## Positron annihilation in a two-point cell with core reconstruction

### General statement

For two-photon annihilation of a slow, spin-unpolarised positron, let

$$K=\pi r_e^2c,\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2},\qquad \lambda=K\int n_+\,n\,\gamma(n)\,d^3r .$$

Here $n_+=|\psi_+|^2$, $n=\sum_j|\psi_j|^2$ runs over occupied spin orbitals including the core, and $\gamma(n)$ is a local enhancement factor. With $\mathbf p$ a wave vector, the momentum density is

$$\rho(\mathbf p)=K\sum_j\gamma_j\left|\int e^{-i\mathbf p\cdot\mathbf r}\psi_+\psi_j\,d^3r\right|^2,\qquad \gamma_j=\frac{\lambda_j}{\lambda_j^{\rm IPM}},$$

where $\lambda_j=K\int n_+|\psi_j|^2\gamma(n)\,d^3r$, and $\lambda_j^{\rm IPM}$ is the same integral with $\gamma=1$ (independent-particle model). Parseval's theorem gives

$$\int\rho\,\frac{d^3p}{(2\pi)^3}=\sum_j\gamma_j\lambda_j^{\rm IPM}=\sum_j\lambda_j=\lambda .$$

### (a) Model and states

A ring has two points, 0 (nucleus) and 1 (interstitial), with assumed spacing $d=$ 0.12 nm and assumed volume $v=$ 0.003 nm³ per point. Thus $\int d^3r\to v\sum_r$, the wave vectors are $p=0,\pi/d$, and $\int d^3p/(2\pi)^3\to(2v)^{-1}\sum_p$.

The electron's all-electron electrostatic energies are $\mp\Delta$ at points 0 and 1, with assumed $\Delta=$ 12 eV. Exchange-correlation and electron-positron correlation potentials are assumed constant and dropped. Both neighbours of a point are the other point, so the finite-difference kinetic energy gives the coupling $-t$, $t=\hbar^2/(md^2)$, plus a constant that is also dropped. The positron has the same mass and the reversed potential:

$$H_-=\begin{pmatrix}-\Delta&-t\\-t&\Delta\end{pmatrix},\qquad H_+=\begin{pmatrix}\Delta&-t\\-t&-\Delta\end{pmatrix}.$$

Let $\tan2\theta=t/\Delta$, $0<\theta<\pi/4$, and write $s=\sin\theta$, $q=\cos\theta$. In components $u=\sqrt v\,\psi$,

$$u_c=(q,s),\qquad u_v=(-s,q),\qquad u_+=(s,q).$$

The core and valence energies are $\mp\sqrt{\Delta^2+t^2}$. The positron ground state $u_+$ is nodeless. The core holds two electrons and the valence orbital one.

### (b) Reconstruction

Take the nodeless pseudo-orbital $\tilde u_v=(s,q)$. The augmentation region is point 0, with partial waves $\phi=(-s,0)$, $\tilde\phi=(s,0)$ and projector $\tilde p=(1/s,0)$, so $\langle\tilde p|\tilde\phi\rangle=1$. Then

$$T=1+(|\phi\rangle-|\tilde\phi\rangle)\langle\tilde p|=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad T\tilde u_v=u_v .$$

### (c) Annihilation rate

The density is $n=(1+q^2,\,1+s^2)/v$. Choose the model enhancement $\gamma(n)=1+n_g/n$ with assumed $n_g=$ 250 nm⁻³, and set $g=n_gv$. Since $\int n_+\,d^3r=1$,

$$\boxed{\lambda=\frac Kv\left(1+\tfrac12\sin^22\theta+g\right)}$$

With $\gamma_0=1+g/(1+q^2)$ and $\gamma_1=1+g/(1+s^2)$ at the two points, the factors per orbital are

$$\gamma_c=\frac{\gamma_0+\gamma_1}{2},\qquad \gamma_v=\frac{s^4\gamma_0+q^4\gamma_1}{s^4+q^4}.$$

The independent-particle rates per spin orbital are $\lambda_c^{\rm IPM}=(K/2v)\sin^22\theta$ and $\lambda_v^{\rm IPM}=(K/2v)(1+\cos^22\theta)$.

### (d) Doppler spectrum

The amplitudes $\sum_re^{-ipr}u_+u_j$ are:

| Orbital | $p=0$ | $p=\pi/d$ |
|---|---|---|
| core | $\sin2\theta$ | $0$ |
| valence, reconstructed | $\cos2\theta$ | $-1$ |
| valence, pseudo | $1$ | $-\cos2\theta$ |

Therefore

$$\boxed{\rho(0)=K\left(2\gamma_c\sin^22\theta+\gamma_v\cos^22\theta\right),\qquad \rho(\pi/d)=K\gamma_v}$$

**Check against the general statement.**

$$\frac{\rho(0)+\rho(\pi/d)}{2v}=2\gamma_c\lambda_c^{\rm IPM}+\gamma_v\lambda_v^{\rm IPM}=2\lambda_c+\lambda_v=\lambda .$$

The pseudo-orbital has the same density as $u_v$, hence the same valence rate at fixed $\gamma_v$, but its two spectral weights are interchanged. The sign restored by $T$ corrects the valence spectrum; the core orbital supplies the remaining rate $2\lambda_c$, all of it at $p=0$.

The interchange of the two valence weights by $T$ is illustrated by plotting the share of spectral weight at $p=0$ against $\Delta$, with $d=$ 0.12 nm, $v=$ 0.003 nm³ and $n_g=$ 250 nm⁻³ held fixed. The pseudo and reconstructed valence shares lie symmetrically about one half and are furthest apart at small $\Delta$, where the reconstruction matters most. The full spectrum, which includes the core, stays above one half and between the two valence curves.

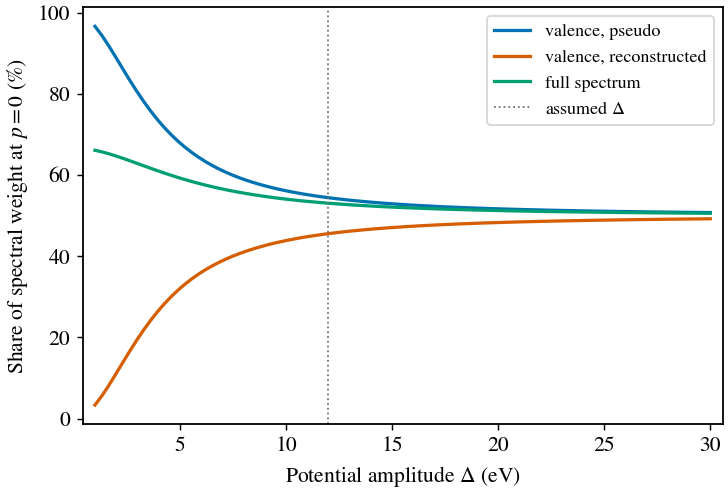

### (e) Numbers

The coupling is $t=$ 5.29 eV.

| Orbital | $\lambda_j^{\rm IPM}$ (ns⁻¹) | $\gamma_j$ | $\lambda_j$ (ns⁻¹) |
|---|---|---|---|
| core, each spin | 0.203 | 1.55 | 0.315 |
| valence | 2.29 | 1.72 | 3.94 |

The total is $\lambda=$ 4.57 ns⁻¹, and the model lifetime is $1/\lambda=$ 219 ps. The core contributes 13.8 % of the rate.

For photons collinear with the ring and total energy $2mc^2$, momentum conservation gives a shift $\hbar cp/2$ from $mc^2$. The points $\pm\pi/d$ are equivalent on the ring; by inversion symmetry, half the weight is assigned to each.

| Shift (keV) | Share of full spectrum (%) | Share of valence part, reconstructed (%) | Share of valence part, pseudo (%) |
|---|---|---|---|
| 0 | 53.1 | 45.6 | 54.4 |
| ± 2.58, together | 46.9 | 54.4 | 45.6 |